# Open-site floor in atomic-hydrogen removal of surface chlorine: the assumption that chlorine never returns

Hydrogen atoms strip chlorine from a chlorinated silicon surface, and they also open and close silicon sites. In the simplest site model, chlorine decays exponentially with hydrogen fluence, and a fixed fraction of sites stays open however long the exposure lasts. This limiting fraction is called the open-site floor here.

The exponential decay and the value of this floor assume that no chlorine returns to the surface. Dropping this assumption lowers the floor by an amount that is, to first order in the cross-section for chlorine return, inversely proportional to the cross-section for chlorine abstraction. Slow abstraction therefore amplifies the effect of a small chlorine background.

## The model and its conventions

Each surface site is in one of three states: chlorinated (fraction $c$), open (fraction $o$) or hydrogenated (fraction $h$), with

$$c+o+h=1 .$$

Three reactions with gas-phase H connect the states:

- Cl abstraction, Si–Cl + H → Si(open) + HCl, cross-section $s_c$
- H attachment, Si(open) + H → Si–H, cross-section $s_a$
- H abstraction, Si–H + H → Si(open) + H₂, cross-section $s_h$

The fluence $F$ is the number of H atoms that have arrived per unit area. A cross-section $s$ means that a site in the matching initial state reacts with probability $s\,dF$ during the fluence step $dF$. All cross-sections are positive constants, sites react independently, and thermal desorption is left out. The exposure starts from full chlorination: $c=1$, $o=h=0$ at $F=0$.

## Where the assumption enters

The balance for chlorine without any return is

$$\frac{dc}{dF}=-s_c\,c .$$

The assumption enters here, and again in the open-site balance below, which has no loss to returning chlorine. The chlorine balance has a loss term and no gain term, so its solution is

$$c_0(F)=e^{-s_cF}.$$

The subscript 0 marks the model without chlorine return. Open sites are created by both abstraction reactions and consumed by attachment:

$$\frac{do}{dF}=s_c\,c+s_h\,h-s_a\,o .$$

Define

$$S=s_h+s_a,\qquad \theta=\frac{s_h}{s_h+s_a},\qquad A=\frac{s_h-s_c}{S-s_c},$$

with $s_c\neq S$. Inserting $h=1-c-o$ and $c=c_0$ gives a linear equation whose solution with $o(0)=0$ is

$$o_0(F)=\theta-A\,e^{-s_cF}+(A-\theta)\,e^{-SF}.$$

Both exponentials vanish as $F\to\infty$, which leaves

$$o_0(\infty)=\frac{s_h}{s_h+s_a}=\theta .$$

The cross-section $s_c$ has dropped out of the floor. This happens because the chlorine reservoir empties completely, so that the remaining sites are shared between the open and hydrogenated states alone. If chlorine can return, the reservoir does not empty and $s_c$ reappears.

## Dropping the assumption

Let the incoming gas carry chlorine atoms at a constant ratio $r$ to the H atoms. A chlorine atom can bond to an open site with cross-section $\sigma_d$; its other reactions are left out. During the H fluence $dF$, the chlorine fluence is $r\,dF$. The return reaction therefore has the effective cross-section

$$s_r=r\,\sigma_d$$

per incident H atom. The balances become

$$\frac{dc}{dF}=-s_c\,c+s_r\,o,$$

$$\frac{do}{dF}=s_c\,c+s_h\,h-(s_a+s_r)\,o,$$

$$\frac{dh}{dF}=s_a\,o-s_h\,h .$$

Their sum is zero, so the number of sites is conserved.

### The stationary state

Setting the first and third derivatives to zero gives

$$c=\frac{s_r}{s_c}\,o,\qquad h=\frac{s_a}{s_h}\,o .$$

The site sum then reads

$$o\left(1+\frac{s_a}{s_h}+\frac{s_r}{s_c}\right)=1 .$$

Since $1+s_a/s_h=1/\theta$, one dimensionless number controls the change:

$$\boxed{\kappa=\frac{\theta s_r}{s_c}}$$

The stationary fractions are

$$o_\infty=\frac{\theta}{1+\kappa},\qquad c_\infty=\frac{\kappa}{1+\kappa},\qquad h_\infty=\frac{1-\theta}{1+\kappa}.$$

To first order in $s_r$, the floor is

$$\boxed{o_\infty\simeq\theta(1-\kappa)=\theta-\frac{\theta^2s_r}{s_c}}$$

This is the first correction. Its sign is negative because returned chlorine occupies sites that would otherwise be open or hydrogenated.

The size of the remaining terms follows from the full result. The ratio of the first-order floor to the full floor is

$$(1-\kappa)(1+\kappa)=1-\kappa^2 ,$$

so the first-order floor is too low by the relative amount $\kappa^2$.

The relative lowering of the floor also has a direct meaning:

$$\frac{\theta-o_\infty}{\theta}=\frac{\kappa}{1+\kappa}=c_\infty .$$

It equals the fraction of sites that remain chlorinated. Among the sites without chlorine, the open share is still $o_\infty/(o_\infty+h_\infty)=\theta$. The old floor formula thus survives as a statement about dechlorinated sites, while it fails as a statement about all sites.

### The first correction to the chlorine decay

Write $c=c_0+s_rc_1$ to first order in $s_r$. The chlorine balance gives

$$\frac{dc_1}{dF}=-s_c\,c_1+o_0(F),\qquad c_1(0)=0 .$$

The source is the open fraction of the uncorrected model. Integration yields

$$c_1(F)=\frac{\theta}{s_c}\left(1-e^{-s_cF}\right)-A\,F e^{-s_cF}+\frac{A-\theta}{S-s_c}\left(e^{-s_cF}-e^{-SF}\right).$$

At large fluence $s_rc_1$ tends to $\kappa$, which is the first-order value of $c_\infty$. At the start, $c_1$ and its first derivative vanish, because there are no open sites for chlorine to occupy. The initial slope of $c$ is therefore $-s_c$ with or without return.

### The full decay and its slow limit

The deviations of $c$ and $o$ from their stationary values decay with two rates per unit fluence. These rates are the roots of

$$p(\lambda)=\lambda^2-(S+s_c+s_r)\lambda+S\mu=0,\qquad \mu=s_c+\theta s_r=s_c(1+\kappa).$$

Direct substitution gives

$$p(\mu)=-\mu s_r(1-\theta)<0,\qquad p(S)=-S s_r(1-\theta)<0 .$$

Both roots are therefore real, and both $\mu$ and $S$ lie between them: $\lambda_1<\mu<\lambda_2$ and $\lambda_1<S<\lambda_2$. The starting values $c(0)=1$ and $c'(0)=-s_c$ fix the solution:

$$c(F)=\frac{1}{1+\kappa}\left[\kappa+\frac{(\lambda_2-\mu)e^{-\lambda_1F}+(\mu-\lambda_1)e^{-\lambda_2F}}{\lambda_2-\lambda_1}\right].$$

Both exponential terms have positive weights. Chlorine thus falls steadily towards $c_\infty$ and never passes below it.

The product and sum of the roots also bound the slow rate. From $\lambda_1\lambda_2=S\mu$ and $S<\lambda_2<S+s_c+s_r$,

$$\frac{\mu}{1+(s_c+s_r)/S}<\lambda_1<\mu .$$

When $(s_c+s_r)/S\to0$ at fixed $\kappa$ and fixed $s_cF>0$, the slow rate approaches $\mu$ and the weight of the fast term vanishes. The decay becomes

$$c(F)\to\frac{\kappa+e^{-(1+\kappa)s_cF}}{1+\kappa}.$$

Return of chlorine changes two features of the curve in this limit: it adds a plateau, and it makes the approach to that plateau faster by the factor $1+\kappa$.

## Size of the correction for very slow Cl abstraction

The following values define a model chlorinated silicon surface. They are assumed parameters, and the results belong to this model.

| Assumed parameter | Value |
|---|---:|
| H attachment, $s_a$ | 9 × 10⁻¹⁶ cm² |
| H abstraction, $s_h$ | 3 × 10⁻¹⁶ cm² |
| Cl abstraction, $s_c$ | 10⁻¹⁸ cm² |
| Cl bonding to an open site, $\sigma_d$ | 10⁻¹⁵ cm² |
| Cl atoms per H atom in the gas, $r$ | 10⁻³ |

The calculation proceeds in four steps.

1. The floor without chlorine return is $\theta=$ 0.250.
2. The effective return cross-section is $s_r=$ 1.00 × 10⁻¹⁸ cm² per incident H atom.
3. The control number is $\kappa=$ 0.250. The first correction therefore lowers the floor by 25 %, to 0.188.
4. The full stationary solution gives a floor of 0.200, which is 20 % below the uncorrected one. The same percentage of all sites remains chlorinated.

The slow abstraction is what makes this correction large. If $s_c$ were equal to $s_h$, with the other parameters unchanged, the control number would be $s_r/S=$ 8.33 × 10⁻⁴. The ratio between the two cases is $s_h/s_c=$ 300.

The plot below shows the full floor $o_\infty$ against $s_c$ for three background ratios $r$, with $s_a$, $s_h$ and $\sigma_d$ fixed at the assumed values in the table above. Each curve lies close to $\theta$ for fast abstraction and drops away from it as $s_c$ decreases. Raising $r$ shifts this drop to proportionally larger $s_c$, because the floor depends on the two only through $r/s_c$.

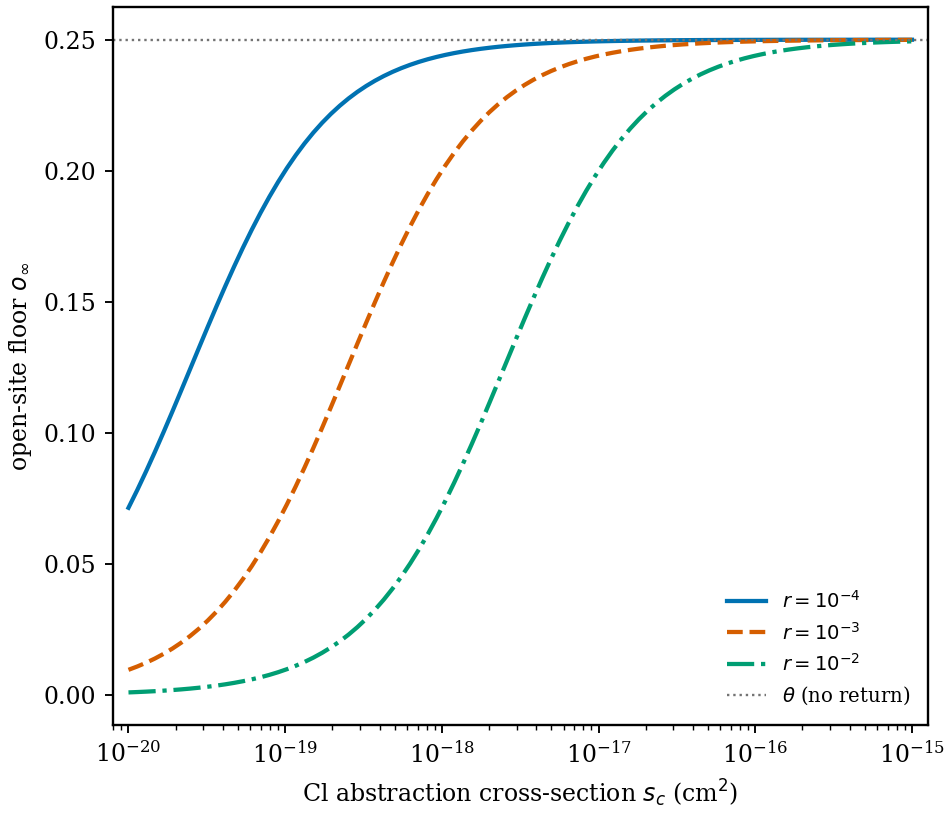

### Dependence on the chlorine background

The next table varies the assumed ratio $r$ and keeps the cross-sections fixed.

| $r$ | $\kappa$ | First-order floor | Full floor | Residual chlorine $c_\infty$ |
|---:|---:|---:|---:|---:|
| 1.00 × 10⁻⁵ | 0.00250 | 0.249 | 0.249 | 0.00249 |
| 1.00 × 10⁻⁴ | 0.0250 | 0.244 | 0.244 | 0.0244 |
| 0.00100 | 0.250 | 0.188 | 0.200 | 0.200 |
| 0.0100 | 2.50 | −0.375 | 0.0714 | 0.714 |

In the last row $\kappa$ exceeds 1, and the first-order floor is negative. A fraction of sites cannot be negative, so the full expression is required there. The expansion of $1/(1+\kappa)$ in powers of $\kappa$ converges for $\kappa<1$.

### Dependence on exposure

The fluence scale $1/s_c$ is 1.00 × 10¹⁸ H atoms per cm². The table gives the chlorinated fraction at multiples of this scale for the background ratio $r=$ 10⁻³.

| $s_cF$ | No return, $c_0$ | First order, $c_0+s_rc_1$ | Full solution |
|---:|---:|---:|---:|
| 1 | 0.368 | 0.434 | 0.429 |
| 2 | 0.135 | 0.284 | 0.266 |
| 4 | 0.0183 | 0.245 | 0.205 |

At $s_cF=4$ the full chlorine fraction is more than ten times the value without return. The exponential continues towards zero, while the full solution approaches its plateau.

## What the correction changes in process design

### Longer exposure cannot replace a cleaner gas

Suppose that the target is a chlorinated fraction of 0.1. Without return, the required fluence is

$$F=\frac{1}{s_c}\ln\frac{1}{c_{\rm target}},$$

or 2.30 × 10¹⁸ H atoms per cm². With return at the assumed ratio $r=$ 10⁻³, the plateau lies above the target. Since $c$ never passes below the plateau, no fluence reaches the target.

The target is reachable at finite fluence if $c_\infty<c_{\rm target}$. Solving this inequality for the background ratio gives

$$r<\frac{s_c}{\theta\sigma_d}\,\frac{c_{\rm target}}{1-c_{\rm target}} .$$

For the model surface, the limit is $r=$ 4.44 × 10⁻⁴. It is proportional to $s_c$: halving the abstraction cross-section halves the permitted chlorine background.

The ratio also shows which flux matters. Raising the H flux at a fixed chlorine flux lowers $r$ and therefore $\kappa$. Raising both fluxes by the same factor leaves the plateau unchanged and shortens the time needed to deliver a given fluence.

### A fitted decay rate is not the abstraction cross-section

In the slow limit, the approach to the plateau has the rate $\lambda_1=s_c(1+\kappa)$. Reading this rate as $s_c$ overstates the abstraction cross-section. The plateau supplies the missing information, because $1-c_\infty=1/(1+\kappa)$:

$$s_c=\lambda_1(1-c_\infty),\qquad \theta s_r=\lambda_1c_\infty .$$

**Worked reading.** A made-up decay curve has a plateau of 0.15 and an approach rate of 2 × 10⁻¹⁸ cm². In the slow limit, the abstraction cross-section is 1.70 × 10⁻¹⁸ cm². The product $\theta s_r$ is 3.00 × 10⁻¹⁹ cm², and their ratio is $\kappa=$ 0.176.

### The two limits cannot be interchanged

For fixed $s_c>0$, letting $s_r\to0$ restores the floor $\theta$. For fixed $s_r>0$, letting $s_c\to0$ sends $\kappa$ to infinity, so that

$$o_\infty\to0,\qquad c_\infty\to1 .$$

A small return cross-section is therefore not sufficient to justify the uncorrected floor. The required condition is

$$\theta s_r\ll s_c .$$

It compares the return of chlorine to the open share of dechlorinated sites with its removal from chlorinated sites. For very slow Cl abstraction, this comparison decides whether $s_h/(s_h+s_a)$ describes the whole surface or the dechlorinated part alone.